\section*{Can a trace of LiOH make water more resistive than pure water?}

\subsection*{Question}

I add a trace of LiOH to pure water at 25~$^\circ$C and follow the resistivity $\rho=1/\kappa$. The base brings in ions, so I expect $\rho$ to fall from the first drop. Yet I have been told that $\rho$ can first rise above the value of pure water. Can it, and if so, under what condition, at which dose and by how much?

I have no measured data, so I use a model base MOH in place of LiOH, with these assumed molar ionic conductivities:
\begin{itemize}
\item $\lambda_{\mathrm H}=$ 350 S\,cm$^2$\,mol$^{-1}$ for H$^+$,
\item $\lambda_{\mathrm{OH}}=$ 200 S\,cm$^2$\,mol$^{-1}$ for OH$^-$,
\item $\lambda_{\mathrm M}=$ 40 S\,cm$^2$\,mol$^{-1}$ for M$^+$.
\end{itemize}
For the ion product I assume $\sqrt{K_w}=$ 100 nmol/L.

\subsection*{Answer}

Yes, if $\lambda_{\mathrm H}-\lambda_{\mathrm{OH}}>2\lambda_{\mathrm M}$. Your model base meets this condition, and its resistivity peaks 0.82\,\% above that of pure water. Holding the H$^+$ concentration fixed while base is added would wrongly predict that $\rho$ must fall.

\textbf{Premises and notation.} Let $h$ and $y$ be the concentrations of H$^+$ and OH$^-$, and $m\ge 0$ that of the added base, all per volume of solution. The base is fully dissociated, no other ions are present, and the temperature is constant. The $\lambda$'s are positive, refer to one mole of ions and do not depend on concentration. $K_w$ is a constant product of concentrations. Then
\begin{equation}
\kappa=\lambda_{\mathrm H}h+\lambda_{\mathrm{OH}}y+\lambda_{\mathrm M}m,
\qquad y=h+m,
\qquad hy=K_w .
\label{eq:model}
\end{equation}
The second relation is charge balance, the third is the dissociation equilibrium of water. For $m=0$ they give $h=y=\sqrt{K_w}$ and
\begin{equation}
\kappa_0=(\lambda_{\mathrm H}+\lambda_{\mathrm{OH}})\sqrt{K_w}.
\label{eq:pure}
\end{equation}

\subsubsection*{A wrong attempt}

\emph{This attempt is wrong, and so is its conclusion.}

\begin{enumerate}
\item Pure water has $h=\sqrt{K_w}$.
\item The dose is a trace, so $h$ stays at $\sqrt{K_w}$ while the base is added.
\item Charge balance then gives $y=\sqrt{K_w}+m$.
\item The conductivity becomes
\begin{equation}
\kappa_{\text{wrong}}=\kappa_0+(\lambda_{\mathrm{OH}}+\lambda_{\mathrm M})\,m .
\label{eq:wrong}
\end{equation}
\end{enumerate}
The coefficient of $m$ is positive, so every dose would raise the conductivity, and pure water would have the highest resistivity.

\subsubsection*{The symptom}

Multiply the two concentrations that the attempt uses:
\begin{equation}
hy=\sqrt{K_w}\,\bigl(\sqrt{K_w}+m\bigr)=K_w\left(1+\frac{m}{\sqrt{K_w}}\right).
\end{equation}
This exceeds $K_w$ for every $m>0$. At $m=\sqrt{K_w}$ it is twice $K_w$. The attempt satisfies charge balance but breaks the equilibrium in \eqref{eq:model}.

\subsubsection*{The faulty line}

Step 2 is at fault. To see why a small dose does not excuse it, differentiate $h(h+m)=K_w$ with respect to $m$:
\begin{equation}
\frac{dh}{dm}=-\frac{h}{2h+m},
\qquad
\left.\frac{dh}{dm}\right|_{m=0}=-\frac12 .
\end{equation}
The loss of H$^+$ is of first order in $m$, just like the gain in M$^+$. To this order, half of the added OH$^-$ is consumed by H$^+$ and half remains. The correct initial slope is therefore
\begin{equation}
\left.\frac{d\kappa}{dm}\right|_{m=0}
=\lambda_{\mathrm M}+\frac{\lambda_{\mathrm{OH}}-\lambda_{\mathrm H}}{2}.
\label{eq:slope}
\end{equation}
It is negative exactly when $\lambda_{\mathrm H}-\lambda_{\mathrm{OH}}>2\lambda_{\mathrm M}$. In your model the conductivity starts to fall at 35 S\,cm$^2$\,mol$^{-1}$, whereas \eqref{eq:wrong} makes it rise at 240 S\,cm$^2$\,mol$^{-1}$.

\subsubsection*{The mended derivation}

Let $h$ vary and eliminate the other two concentrations with $y=K_w/h$ and $m=K_w/h-h$. With the abbreviations
\begin{equation}
a=\lambda_{\mathrm H}-\lambda_{\mathrm M},\qquad
b=\lambda_{\mathrm{OH}}+\lambda_{\mathrm M},
\end{equation}
the conductivity is
\begin{equation}
\kappa=a\,h+\frac{b\,K_w}{h}.
\label{eq:kappa}
\end{equation}
As $m$ grows from zero, $h$ falls steadily from $\sqrt{K_w}$, because $K_w/h-h$ decreases with $h$. The allowed range is thus $0<h\le\sqrt{K_w}$.

\textbf{If the condition holds}, then $a>b>0$, and completing the square gives
\begin{equation}
\kappa=\left(\sqrt{a h}-\sqrt{\frac{bK_w}{h}}\right)^{2}+2\sqrt{abK_w}.
\end{equation}
The square vanishes at
\begin{equation}
h_*^2=K_w\,\frac{\lambda_{\mathrm{OH}}+\lambda_{\mathrm M}}{\lambda_{\mathrm H}-\lambda_{\mathrm M}},
\label{eq:hstar}
\end{equation}
which lies in the allowed range because $b<a$. The minimum conductivity is
\begin{equation}
\kappa_{\min}=2\sqrt{K_w(\lambda_{\mathrm H}-\lambda_{\mathrm M})(\lambda_{\mathrm{OH}}+\lambda_{\mathrm M})},
\label{eq:min}
\end{equation}
and the dose that produces it is
\begin{equation}
m_*=\frac{K_w}{h_*}-h_*=\sqrt{K_w}\left(\sqrt{\frac ab}-\sqrt{\frac ba}\right).
\end{equation}
Since $a+b=\lambda_{\mathrm H}+\lambda_{\mathrm{OH}}$, the resistivity maximum relative to pure water is
\begin{equation}
\frac{\rho_{\max}}{\rho_0}=\frac{\kappa_0}{\kappa_{\min}}=\frac{a+b}{2\sqrt{ab}}>1 .
\end{equation}

\textbf{If the condition fails}, then $a\le b$. For $h<\sqrt{K_w}$ we have $K_w/h^2>1$, hence
\begin{equation}
\frac{d\kappa}{dh}=a-\frac{bK_w}{h^2}<a-b\le 0 .
\end{equation}
As base lowers $h$, the conductivity rises, and pure water keeps the highest resistivity. The condition is therefore both sufficient and necessary.

\textbf{How long the gain lasts.} Setting $\kappa=\kappa_0$ in \eqref{eq:kappa} gives
\begin{equation}
\bigl(h-\sqrt{K_w}\bigr)\bigl(a h-b\sqrt{K_w}\bigr)=0 .
\end{equation}
The second root corresponds to the dose $\sqrt{K_w}\,(a/b-b/a)$, which is 51.7 nmol/L in your model. Between zero and this dose, the solution is more resistive than pure water.

The hump above the pure-water line shrinks as $\lambda_{\mathrm M}$ grows from 20 to your model's 40 S\,cm$^2$\,mol$^{-1}$, and it is gone at the limiting value of 75 S\,cm$^2$\,mol$^{-1}$, where $a=b$. The curves show the relative change in resistivity, $\rho/\rho_0-1$, against the dose $m$, with $\lambda_{\mathrm H}=$ 350 S\,cm$^2$\,mol$^{-1}$, $\lambda_{\mathrm{OH}}=$ 200 S\,cm$^2$\,mol$^{-1}$ and $\sqrt{K_w}=$ 100 nmol/L held fixed.

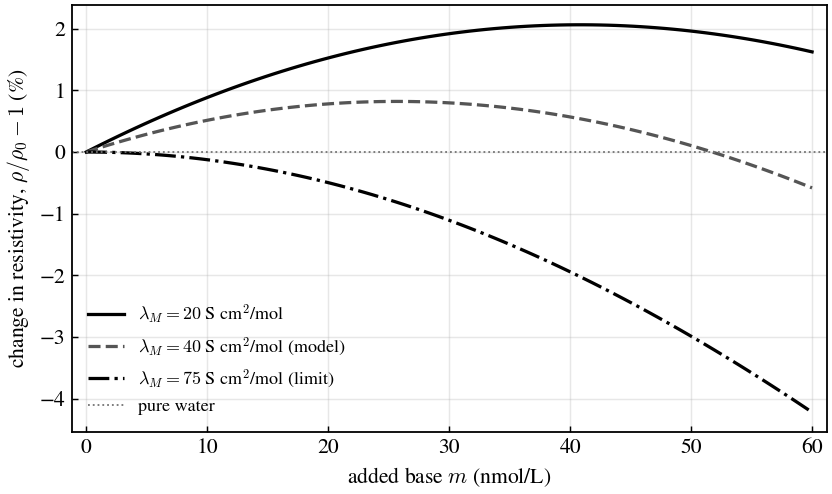

\subsubsection*{Size of the error}

Subtract the correct conductivity from the wrong one at the same dose. The M$^+$ terms cancel, and both remaining concentrations differ by $\sqrt{K_w}-h$:
\begin{equation}
\kappa_{\text{wrong}}-\kappa=(\lambda_{\mathrm H}+\lambda_{\mathrm{OH}})\bigl(\sqrt{K_w}-h\bigr).
\end{equation}
At the optimum dose this equals $\kappa_0\bigl(1-\sqrt{b/a}\bigr)$. For your model, with $m_*=$ 25.7 nmol/L:

\begin{center}
\begin{tabular}{lccc}
\hline
 & Pure water & $m_*$, wrong & $m_*$, correct \\
\hline
$h$ (nmol/L) & 100 & 100 & 88.0 \\
$y$ (nmol/L) & 100 & 126 & 114 \\
$hy/K_w$ & 1 & 1.26 & 1 \\
$\kappa$ (nS/cm) & 55.00 & 61.16 & 54.55 \\
$\rho$ (M$\Omega$\,cm) & 18.18 & 16.35 & 18.33 \\
\hline
\end{tabular}
\end{center}

The slip overstates the conductivity by 6.61 nS/cm, or 12.1\,\% of the correct value. It also reverses the sign of the effect: it predicts a resistivity 10.1\,\% below that of pure water, where the correct result is 0.82\,\% above. These figures belong to the model with its assumed parameters. For actual LiOH solutions under the same premises, insert measured $\lambda$'s and $K_w$ into \eqref{eq:hstar} and \eqref{eq:min}.